# Minimum width of a surviving hairpin dislocation

Two opposite edge arms a distance $w$ apart on a common glide plane attract each other. They keep their spacing if the lattice resistance $\tau$ can balance the attraction, which requires

$$w\ge w_0=\frac{A}{\tau},\qquad A=\frac{Gb}{2\pi(1-\nu)} .$$

Here $G$ is the shear modulus, $\nu$ Poisson's ratio and $b$ the length of the Burgers vector.

**Premises.** The arms are long, straight and parallel in an unbounded, isotropic, linear elastic solid. Motion is overdamped glide: an arm moves when the net shear stress on it exceeds $\tau$ in magnitude, and stays put otherwise. Climb is excluded.

## Derivation

Let the lines run along $z$, with the glide plane at $y=0$ and the Burgers vector along $x$. The displacement field of one edge dislocation is

$$u_x=\frac{b}{2\pi}\left[\theta+\frac{xy}{2(1-\nu)r^2}\right],$$

$$u_y=-\frac{b}{2\pi}\left[\frac{1-2\nu}{4(1-\nu)}\ln\frac{r^2}{r_0^2}+\frac{x^2-y^2}{4(1-\nu)r^2}\right],$$

where $r^2=x^2+y^2$, $\theta$ is the polar angle and $r_0$ is an arbitrary length. On the glide plane,

$$\sigma_{xy}=G(\partial_y u_x+\partial_x u_y)=\frac{A}{x}.$$

With both lines assigned the same sense, the arms have Burgers vectors $+b$ and $-b$. The Peach–Koehler force per length on the second arm is therefore $-bA/w$, an attraction. The resistance supplies at most $b\tau$, and equating the two magnitudes gives $w_0$. If $w<w_0$, the arms approach, the attraction grows, and they annihilate.

## Dimensional analysis

The variables $w_0,b,G,\tau,\nu$ form three dimensionless groups, so $w_0/b=f(G/\tau,\nu)$. Linear elasticity makes the interaction stress proportional to $G$, and straight lines without a core length make it proportional to $b/w$. Hence $f$ is linear in $G/\tau$:

- doubling $G$ or $b$ doubles $w_0$;
- halving $\tau$ doubles $w_0$.

A core half-width $\zeta$ and a uniform stress $\sigma$ add the groups $\zeta/w_0$ and $\sigma/\tau$.

## Regimes and crossovers

### Poisson's ratio

At fixed $G$, $b$ and $\tau$, the factor $1/(1-\nu)$ has the limits

- $1+\nu$ for small $\nu$;
- $2-4(\tfrac12-\nu)=4\nu$ near $\nu=\tfrac12$.

The two linear forms meet at $\nu=\tfrac13$.

### Resistance and core width

Spread each Burgers vector rigidly over the density $b\zeta/[\pi(x^2+\zeta^2)]$. The separations between elements of the two arms then have a Lorentzian density of half-width $2\zeta$ about $w$. Averaging $A/x$ over it, as a principal value, gives the attractive stress

$$s(w)=\frac{Aw}{w^2+4\zeta^2}.$$

Setting $s=\tau$ gives

$$w_\pm=\tfrac12\left(w_0\pm\sqrt{w_0^2-16\zeta^2}\right).$$

- **Small $\tau$** ($w_0\gg4\zeta$): $w_+\simeq w_0-4\zeta^2/w_0$. Arms starting between $w_-$ and $w_+$ close to $w_-<2\zeta$, where their cores overlap; this counts as annihilation.
- **Large $\tau$** ($w_0<4\zeta$): $s$ stays below $\tau$ at every spacing, so no threshold exists.
- **Crossover:** $\tau_c=A/(4\zeta)$, the maximum of $s$. There $w_+=2\zeta=w_0/2$.

### Uniform shear stress

Return to $\zeta=0$ and count $\sigma$ positive when it pushes the arms apart. The net closing stress is $A/w-\sigma$, so for $\sigma>-\tau$

$$w_{\min}=\frac{A}{\tau+\sigma}=\frac{w_0}{1+\sigma/\tau}.$$

- **Small $|\sigma|/\tau$:** $w_{\min}\simeq w_0(1-\sigma/\tau)$.
- **Large opening stress:** $w_{\min}\simeq(A/\sigma)(1-\tau/\sigma)$.
- **Crossover:** at $\sigma=\tau$ the width is $w_0/2$. For $\sigma>\tau$, arms wider than $A/(\sigma-\tau)$ move apart.
- **Closing stress:** $w_{\min}$ diverges as $\sigma\to-\tau$. At $\sigma\le-\tau$ every hairpin closes.

## Numbers for silicon-germanium

The model alloy has germanium fraction 0.3 and is annealed at 600 °C. Its cubic elastic constants are interpolated linearly between compiled values for Si (Oses 2018) and Ge (Råsander 2015). Their measurement temperatures are not stated; the model uses them unchanged at the anneal temperature. The Voigt averages are

$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\quad B=\frac{C_{11}+2C_{12}}3,\quad \nu=\frac{3B-2G}{2(3B+G)},$$

where $B$ is the bulk modulus. They give $G=$ 64.6 GPa and $\nu=$ 0.213, below the crossover at $\tfrac13$.

Assumed parameters are $b=$ 0.39 nm, $\zeta=$ 0.2 nm and the three resistances in the table. With these, $A=$ 5.09 N/m.

| Assumed $\tau$ (MPa) | $w_0$ (nm) | Core correction $w_0-w_+$ (nm) |
|---|---|---|
| 10 | 509 | 3.14 × 10⁻⁴ |
| 100 | 50.9 | 0.00314 |
| 1000 | 5.09 | 0.0316 |

The core crossover lies at $\tau_c=$ 6.36 GPa, above all three resistances.

The spacing $w$ is varied in the figure, which compares the attractive stress $s(w)$ of spread cores with $A/w$ at fixed germanium fraction 0.3, $b=$ 0.39 nm and $\zeta=$ 0.2 nm. At the outer crossings with $\tau=$ 100 MPa and $\tau=$ 1000 MPa the two curves nearly coincide, so $w_0$ is a good estimate of the minimum width there. At smaller spacings $s$ peaks at $\tau_c$ and falls again, so a resistance above $\tau_c$ meets no crossing.

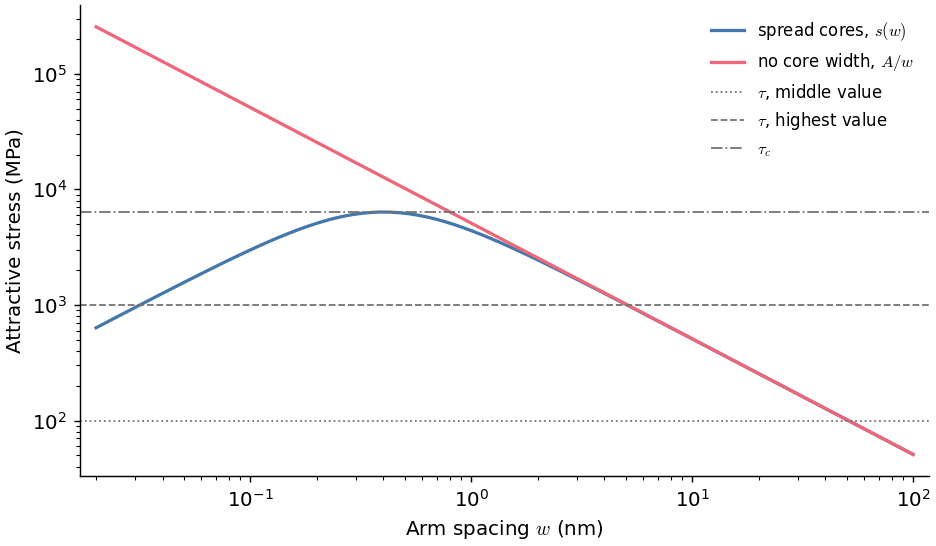

For $\tau=$ 100 MPa, an assumed opening stress of 50 MPa lowers the minimum width to 33.9 nm. A closing stress of the same size raises it to 102 nm.

With $b$ and $\tau=$ 100 MPa held fixed, the composition limits of the model are 54.0 nm for pure Si and 43.7 nm for pure Ge.